# Testing the square-root law for walls in a (3×1) surface pattern

## The problem

A model of a Si(113) surface carries a (3×1) pattern. Its period along $x$ is $3a$, where $a$ is the row spacing of the unreconstructed surface. Above a temperature $T_c$ the pattern is crossed by domain walls that run, on average, along $y$. Each wall widens one gap in the pattern by $a$. The density $\rho$ is the number of walls per unit length along $x$.

The mean wave number of the pattern is $2\pi$ times the number of pattern periods per unit length. Let $q$ be the amount by which it lies below the commensurate value $2\pi/(3a)$. These readings are made up for the exercise:

| $T$ (K) | $q$ (nm$^{-1}$) |
|---|---|
| 954 | 0.065 |
| 960 | 0.102 |
| 970 | 0.143 |
| 985 | 0.186 |

Each reading of $q$ is uncertain by at most 0.002 nm$^{-1}$; the temperatures are taken as free of error.

The model has these premises:

- A wall is a line $x(y)$ with stiffness $S$, an assumed 0.1 eV/nm at all temperatures used.
- An isolated wall has free energy $\sigma$ per unit length, its own wandering included. Near the transition $\sigma=-s\,(T-T_c)$ with constant $s>0$.
- Walls may not touch or cross, and they exert no other force on each other.
- All walls are of the one kind described, and none of them ends inside the surface. Three walls together shift the pattern by a full period, so a dislocation could end three at once; dislocations are therefore excluded.

**Tasks.**

1. Derive $\rho(T)$.
2. Use the first and last readings to predict the middle two. Do the readings distinguish an exponent of 1/2 from 1/3 and from 1?
3. Find $T_c$ and $s$.
4. At 960 K, find the wall spacing, the length along a wall between collisions, the free energy per area and the wall part of the specific heat.

## Step 1: From wave number to wall density

Take a length $L$ that holds $M$ pattern periods and $N$ walls. Then $L=3aM+aN$, and the mean wave number is

$$\frac{2\pi M}{L}=\frac{2\pi}{3a}-\frac{2\pi}{3}\frac{N}{L}.$$

With $\rho=N/L$ this gives

$$q=\frac{2\pi}{3}\rho,\qquad \rho=\frac{3q}{2\pi}.$$

The row spacing has dropped out, so the test needs no value for $a$.

## Step 2: One wandering wall

For small slopes, bending costs the energy $\int \tfrac{S}{2}(dx/dy)^2\,dy$. A displacement $u$ over a length $y$ therefore has the weight

$$\exp\!\left(-\frac{S u^2}{2k_BT\,y}\right),\qquad \langle u^2\rangle=\frac{k_BT}{S}\,y.$$

This is the law of diffusion, with $y$ in the place of time. The partition function $Z(x,y)$ of a wall that arrives at $x$ obeys

$$\frac{\partial Z}{\partial y}=\frac{k_BT}{2S}\frac{\partial^2 Z}{\partial x^2}-\frac{\sigma}{k_BT}Z .$$

> **Stop and predict.** For $N$ walls, the derivative terms add up. What must $Z$ do where two walls meet?

It must vanish there, because contact is forbidden.

## Step 3: Many walls as free fermions

Put the $N$ walls on a ring of length $L$, in the order $x_1<x_2<\dots<x_N<x_1+L$. Consider

$$\psi=\prod_{i<j}\sin\frac{\pi(x_j-x_i)}{L}.$$

This function vanishes at every contact and is positive everywhere else in the ordered region. Up to a constant factor it is a Vandermonde determinant of plane waves $e^{ip_jx_i}$ with

$$p_j=\frac{2\pi}{L}\left(j-\frac{N-1}{2}\right),\qquad j=0,\dots,N-1.$$

It is therefore an eigenfunction: $\sum_i\partial^2\psi/\partial x_i^2=-\left(\sum_j p_j^2\right)\psi$. Any other eigenfunction with a different eigenvalue is orthogonal to $\psi$ and must change sign. Hence $\psi$ is the ground state, which dominates $Z$ for long walls.

The wave numbers are those of $N$ free fermions in one dimension. Since $Z$ varies as $e^{-Fy/(k_BT)}$, where $F$ is the free energy per length along $y$,

$$F=N\sigma+\frac{(k_BT)^2}{2S}\sum_j p_j^2,\qquad \sum_j p_j^2=\left(\frac{2\pi}{L}\right)^2\frac{N(N^2-1)}{12}.$$

> **Stop and predict.** Divide by $L$ and let $N$ and $L$ grow at fixed $\rho$. Which power of $\rho$ will the collision term carry?

The sum grows as $N^3/L^2$, and the division by $L$ makes this $\rho^3$:

$$f=\sigma\rho+\frac{\pi^2(k_BT)^2}{6S}\rho^3 .$$

The units agree: $(\text{eV})^2\,\text{nm}^{-3}/(\text{eV nm}^{-1})=\text{eV nm}^{-2}$, a free energy per area. The zero of $f$ is the surface without walls.

## Step 4: The equilibrium density

For $\sigma\ge 0$, $f$ increases with $\rho$ and the minimum lies at $\rho=0$. This is the commensurate side. For $\sigma<0$, setting $\partial f/\partial\rho=0$ gives

$$\rho=\frac{\sqrt{-2S\sigma}}{\pi k_BT}=\frac{\sqrt{2Ss\,(T-T_c)}}{\pi k_BT}.$$

This is the Pokrovsky–Talapov law. With $t=(T-T_c)/T_c$, the misfit grows as $t^{1/2}$ when $t\to0^+$.

> **Stop and predict.** The factor $1/T$ also changes between readings. Which combination of $\rho$ and $T$ should give a straight line against $T$?

Multiply by $T$ and square:

$$(\rho T)^2=C\,(T-T_c),\qquad C=\frac{2Ss}{\pi^2k_B^2}.$$

The slope of the line is $C$, and it meets the temperature axis at $T_c$.

## Step 5: Test the exponent

The end readings give:

- At 954 K, $\rho=$ 0.0310 nm$^{-1}$ and $(\rho T)^2=$ 876.6 K$^2$ nm$^{-2}$.
- At 985 K, $\rho=$ 0.0888 nm$^{-1}$ and $(\rho T)^2=$ 7652 K$^2$ nm$^{-2}$.

The difference divided by the temperature interval of 31 K is

$C=$ 219 K nm$^{-2}$.

The line reaches zero at

$T_c=T_1-(\rho_1T_1)^2/C=$ 950.0 K,

where the index 1 marks the first reading.

Now predict the readings that were not used, from $q=\dfrac{2\pi}{3}\dfrac{\sqrt{C(T-T_c)}}{T}$:

| $T$ (K) | predicted $q$ (nm$^{-1}$) | reading (nm$^{-1}$) |
|---|---|---|
| 960 | 0.1020 | 0.102 |
| 970 | 0.1428 | 0.143 |

Both predictions agree with the readings within the stated uncertainty.

> **Stop and predict.** Agreement alone does not show that the test can tell exponents apart. How would you give a rival exponent its best chance?

Let the rival law be $\rho T\propto(T-T_c)^b$, with its own free $T_c$. Then $(qT)^{1/b}$ is linear in $T$. With indices 1 and 4 for the end readings,

$$q(T)=\frac{1}{T}\left[(1-\lambda)(q_1T_1)^{1/b}+\lambda(q_4T_4)^{1/b}\right]^b,\qquad \lambda=\frac{T-T_1}{T_4-T_1}.$$

Both weights are positive, so the prediction rises with $q_1$ and with $q_4$. Shifting both end readings by their full uncertainty therefore gives the extreme predictions. At 960 K, where $\lambda=$ 0.194:

- For $b=1/3$, the lowest possible prediction is 0.114 nm$^{-1}$. The highest value that the reading allows is 0.104 nm$^{-1}$.
- For $b=1$, the highest possible prediction is 0.0910 nm$^{-1}$. The lowest value that the reading allows is 0.100 nm$^{-1}$.

Both rivals fail. Within this form of law, the readings exclude 1/3 and 1 and agree with 1/2.

Which exponent leads from the first reading to the last by way of the two between them? The plot shows $q(T)$ for $b=1/3$, $1/2$ and $1$, each curve fixed by the end readings as given, without shifts. The curve for $b=1/2$ meets both middle readings, while $b=1/3$ runs above them and $b=1$ below.

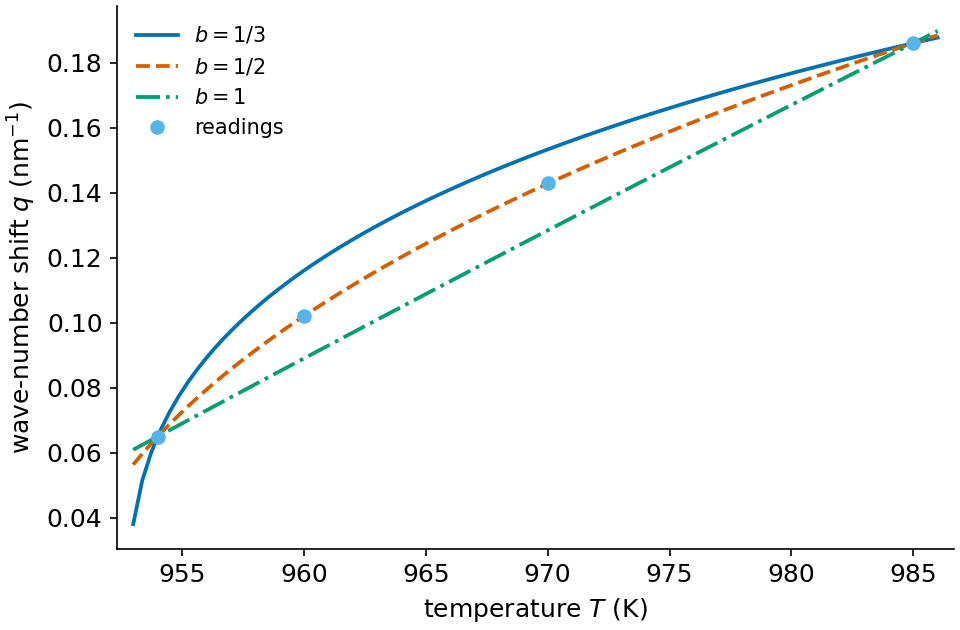

## Step 6: Extract the wall parameter

The straight line fixes the product $Ss$. The assumed stiffness then gives

$$s=\frac{\pi^2k_B^2C}{2S},$$

which is 0.0801 meV nm$^{-1}$ K$^{-1}$. At 960 K the free energy of an isolated wall is thus $\sigma=$ −0.802 meV/nm. Its negative sign lets walls enter; their collisions limit the density.

## Step 7: Two lengths, two exponents

The length scale across the walls is their mean spacing, $\xi_\perp=1/\rho$. For the scale along them, take the length over which an isolated wall wanders by one spacing. From $\langle u^2\rangle=k_BTy/S$,

$$\xi_\parallel=\frac{S}{k_BT\rho^2}.$$

> **Stop and predict.** If $\rho$ varies as $t^{1/2}$, how do the two lengths diverge?

They vary as $\xi_\perp\propto t^{-1/2}$ and $\xi_\parallel\propto t^{-1}$, so $\nu_\perp=1/2$ and $\nu_\parallel=1$.

At 960 K the fitted law gives $\rho=$ 0.0487 nm$^{-1}$. Hence $\xi_\perp=$ 20.5 nm and $\xi_\parallel=$ 509 nm. The collision length exceeds the spacing.

## Step 8: Free energy and specific heat

Inserting the equilibrium density into $f$ turns the collision term into $-\sigma\rho/3$. Therefore

$$f=\frac{2}{3}\sigma\rho=-\frac{2\sqrt{2S}\,[s(T-T_c)]^{3/2}}{3\pi k_BT}.$$

At 960 K this is −0.0260 meV/nm$^2$.

> **Stop and predict.** The specific heat per area is $c=-T\,d^2f/dT^2$. What remains of the power 3/2 after two derivatives?

The leading power is $-1/2$. Carrying the factor $1/T$ through both derivatives gives

$$c=\frac{\sqrt{2S}\,s^{3/2}}{2\pi k_B\sqrt{T-T_c}}\left[1-\frac{4(T-T_c)}{T}+\frac{8(T-T_c)^2}{3T^2}\right].$$

The bracket tends to 1 at $T_c$, so $c$ diverges as $t^{-1/2}$ from the incommensurate side. On the commensurate side $\rho=0$ and $f=0$, so the wall part of $c$ is zero. The divergence is one-sided.

At 960 K the formula gives $c=$ 2.08 $k_B$ per nm$^2$.

## Answers

1. $\rho=\sqrt{2Ss(T-T_c)}/(\pi k_BT)$ above $T_c$, and $\rho=0$ below.
2. The middle readings agree with exponent 1/2 and exclude 1/3 and 1 in the form tested.
3. $T_c=$ 950.0 K and $s=$ 0.0801 meV nm$^{-1}$ K$^{-1}$.
4. At 960 K, the spacing is 20.5 nm, the collision length 509 nm, the free energy −0.0260 meV/nm$^2$ and the wall specific heat 2.08 $k_B$ per nm$^2$.

These values belong to the model with its made-up readings and assumed stiffness.